SPIN POLARISATION WEIGHTED BY VELOCITY: SOLUTION KEY

Conventions. The electron charge is −e with e > 0, and current flows along x. The spin index s is ↑ or ↓. The two spin channels conduct in parallel without spin flips, the temperature is zero, and the response is linear in the voltage. Densities of states are per volume and per spin. For each spin the Fermi-surface moment of order n is

⟨N vⁿ⟩_s = ∫ d³k/(2π)³ δ(E_F − ε_s(k)) |v_x|ⁿ, with v_x = (1/ħ) ∂ε_s/∂k_x and |v_x|⁰ = 1.

The moment with n = 0 is the density of states N_s at the Fermi level.

PROBLEM 1. Moments of a parabolic band

One spin band has energy ħ²k²/(2m) above its bottom and a Fermi sphere of radius k_s. Find ⟨N vⁿ⟩_s for n = 0, 1, 2.

Solution. Let θ be the angle between k and x, so that |v_x| = (ħk/m)|cos θ|. The angular integral is

∫ |cos θ|ⁿ dΩ = 4π ∫₀¹ uⁿ du = 4π/(n + 1).

The delta function fixes k = k_s and contributes 1/(dε/dk) = m/(ħ²k_s). The radial integral is therefore

k_s² · m/(ħ²k_s) · (ħk_s/m)ⁿ.

Multiplying the two and dividing by (2π)³ gives

⟨N vⁿ⟩_s = [1/(n + 1)] · [m k_s/(2π²ħ²)] · (ħk_s/m)ⁿ.

The three cases are

n = 0: m k_s/(2π²ħ²)
n = 1: k_s²/(4π²ħ)
n = 2: k_s³/(6π²m)

The mass enters as m^(1−n) and the radius as k_s^(n+1). The mass therefore drops out at n = 1.

PROBLEM 2. Which moment carries the current?

Express through these moments (a) the conductance per area of a ballistic constriction and (b) the conductivity of a diffusive conductor. In (a) the constriction reflects no electrons and is wide enough for the transverse wave vector to be treated as continuous. In (b) each spin has one relaxation time τ_s.

Solution. (a) States with v_x > 0 are filled from the left reservoir up to E_F + eV. States with v_x < 0 are filled from the right reservoir up to E_F. Below E_F the two sets cancel, because each v_x is matched by −v_x. The magnitude of the current density is left to the states with v_x > 0 in the energy window eV:

j_s = e · eV · ∫_{v_x>0} d³k/(2π)³ δ(E_F − ε_s) v_x = (e²V/2) ⟨N v⟩_s.

The factor 1/2 arises because half of the Fermi surface has v_x > 0. Hence

G_s/A = (e²/2) ⟨N v⟩_s.

For the parabolic band this is (e²/h) · k_s²/(4π). As a check, the projected Fermi disc of area πk_s² contains πk_s²/(2π)² = k_s²/(4π) transverse modes per area, each contributing e²/h.

(b) In a field F along x the linearised Boltzmann equation gives the change of occupation

δf = eFτ_s v_x ∂f₀/∂ε.

At zero temperature −∂f₀/∂ε = δ(E_F − ε), so the current density is

j_s = −e ∫ d³k/(2π)³ v_x δf = e²τ_s F ⟨N v²⟩_s.

The conductivity is σ_s = e²τ_s ⟨N v²⟩_s. For the parabolic band it equals e²τ_s k_s³/(6π²m). Since k_s³/(6π²) is the electron density of that spin, this is the Drude formula.

PROBLEM 3. The polarisations

Define the polarisation for each kind of measurement and evaluate it for two parabolic bands of equal mass.

Solution. All three cases are contained in

P_n = (⟨N vⁿ⟩↑ − ⟨N vⁿ⟩↓) / (⟨N vⁿ⟩↑ + ⟨N vⁿ⟩↓).

n = 0 is the polarisation of the density of states.
n = 1 equals (G↑ − G↓)/(G↑ + G↓), because the prefactor e²/2 cancels.
n = 2 equals (σ↑ − σ↓)/(σ↑ + σ↓) if τ↑ = τ↓, because e²τ then cancels.

For equal masses, all factors in the result of Problem 1 except k_s^(n+1) are common to both spins. Therefore

P_n = (k↑^(n+1) − k↓^(n+1)) / (k↑^(n+1) + k↓^(n+1)).

With r = k↑/k↓ this can be written as P_n = tanh[((n + 1)/2) ln r]. For r > 1 the argument grows with n, so 0 < P₀ < P₁ < P₂.

PROBLEM 4. Polarisation from the exchange splitting

The bands are ε↑ = ħ²k²/(2m) − Δ/2 and ε↓ = ħ²k²/(2m) + Δ/2, with 0 < Δ/2 < E_F. Express P_n through p = Δ/(2E_F).

Solution. The Fermi radii follow from

ħ²k↑²/(2m) = E_F + Δ/2 and ħ²k↓²/(2m) = E_F − Δ/2.

Their ratio obeys r² = (1 + p)/(1 − p), which means ln r = artanh p. Substitution into Problem 3 gives

P_n = tanh[((n + 1)/2) artanh p].

For n = 1 this reduces to P₁ = p = Δ/(2E_F). To first order in p the result is P_n = (n + 1)p/2, so the three polarisations approach the ratio 1 : 2 : 3 as Δ → 0.

PROBLEM 5. Unequal masses

Let the two parabolic bands have masses m↑ and m↓, with μ = m↑/m↓. Find P_n. When do P₀ and P₁ have opposite signs?

Solution. By Problem 1 the ratio of the moments is

⟨N vⁿ⟩↑/⟨N vⁿ⟩↓ = r^(n+1) μ^(1−n).

A ratio w gives the polarisation (w − 1)/(w + 1) = tanh(½ ln w). Hence

artanh P_n = ½[(n + 1) ln r + (1 − n) ln μ].

The right-hand side is linear in n, so the three polarisations satisfy

artanh P₀ + artanh P₂ = 2 artanh P₁.

The sign of P₀ is that of ln(rμ), and the sign of P₁ is that of ln r. For r > 1 they are opposite when μ < 1/r: the heavier ↓ band then has the larger density of states, while the ↑ band has the larger Fermi surface. In that case r³/μ > 1, so P₂ is positive as well.

PROBLEM 6. A model SrRuO₃ electrode

An SrRuO₃ electrode in a memory stack is represented by a model ferromagnetic metal with one spherical Fermi surface per spin. All its parameters are assumed, and the results belong to this model.

Model A has the bands of Problem 4 with assumed E_F = 0.5 eV, Δ = 0.3 eV and m = 2 mₑ, where mₑ is the free-electron mass. Model B keeps both Fermi radii and m↑ = 2 mₑ, but has an assumed m↓ = 4 mₑ. The bottom of its ↓ band is shifted to keep k↓ unchanged.

(a) Find P₀, P₁ and P₂ in both models.
(b) Which ratio τ↓/τ↑ would remove the polarisation of the diffusive current?

Solution. (a) The Fermi radii are k↑ = 5.84 nm⁻¹ and k↓ = 4.29 nm⁻¹, so r = 1.36.

Model A, from Problem 3:
P₀ = (r − 1)/(r + 1) = 0.154
P₁ = (r² − 1)/(r² + 1) = 0.300
P₂ = (r³ − 1)/(r³ + 1) = 0.434

The middle value agrees with Δ/(2E_F) = 0.300.

Model B, from Problem 5 with μ = 0.500:
P₀ = (rμ − 1)/(rμ + 1) = −0.189
P₁ = (r² − 1)/(r² + 1) = 0.300
P₂ = (r³/μ − 1)/(r³/μ + 1) = 0.670

Here μ is smaller than 1/r = 0.734, which makes P₀ negative while P₁ and P₂ are positive. The linear relation of Problem 5 is satisfied: artanh P₀ + artanh P₂ = 0.619 and 2 artanh P₁ = 0.619.

The fraction of current carried by ↑ electrons is (1 + P_n)/2. In model B it is 0.650 for ballistic transport and 0.835 for diffusive transport with equal τ, although ↑ states make up a fraction 0.405 of the density of states at the Fermi level.

How do the three polarisations change when the mass ratio varies but the Fermi surfaces do not? The plot shows P₀, P₁ and P₂ against μ = m↑/m↓ for equal or unequal masses, with the ratio of the Fermi radii held at r = 1.36. From model A to model B, P₀ falls through zero at μ = 1/r and P₂ rises, while P₁ stays constant.

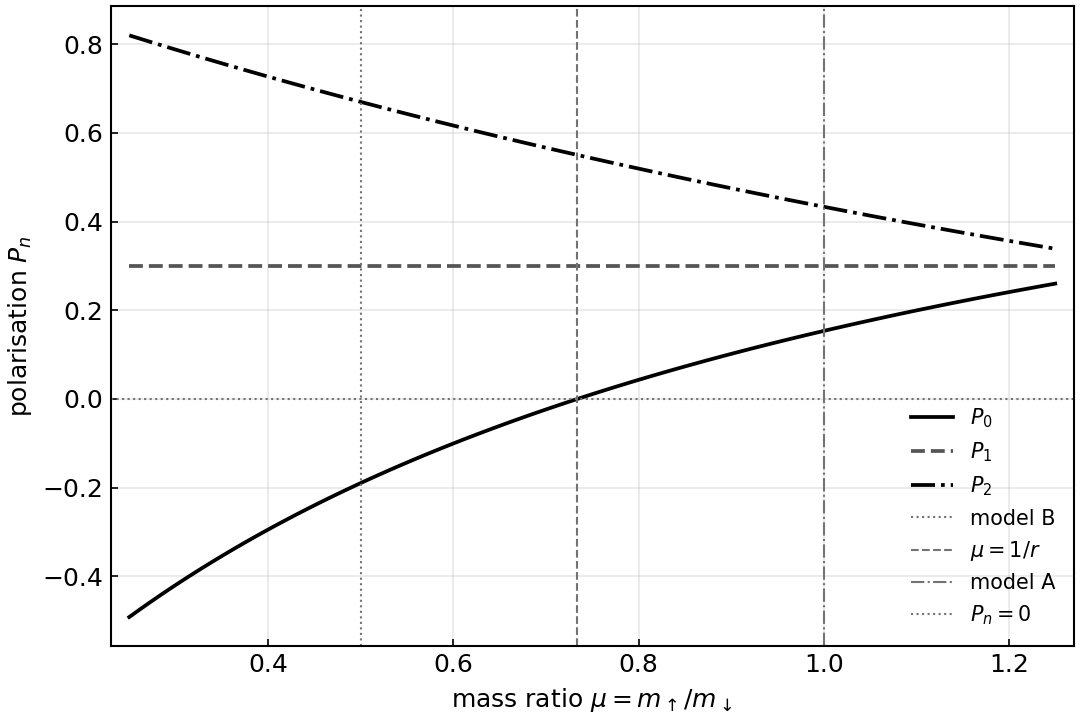

(b) The diffusive polarisation vanishes when σ↑ = σ↓. From Problem 2, with the mass of each band inserted,

τ↑k↑³/m↑ = τ↓k↓³/m↓, so τ↓/τ↑ = r³/μ.

The required ratio is 2.53 in model A, where μ = 1, and 5.06 in model B. Above this ratio the diffusive current is carried mainly by ↓ electrons, while P₂ as defined by the moments remains positive. The identification of P₂ with the current polarisation therefore rests on the premise τ↑ = τ↓.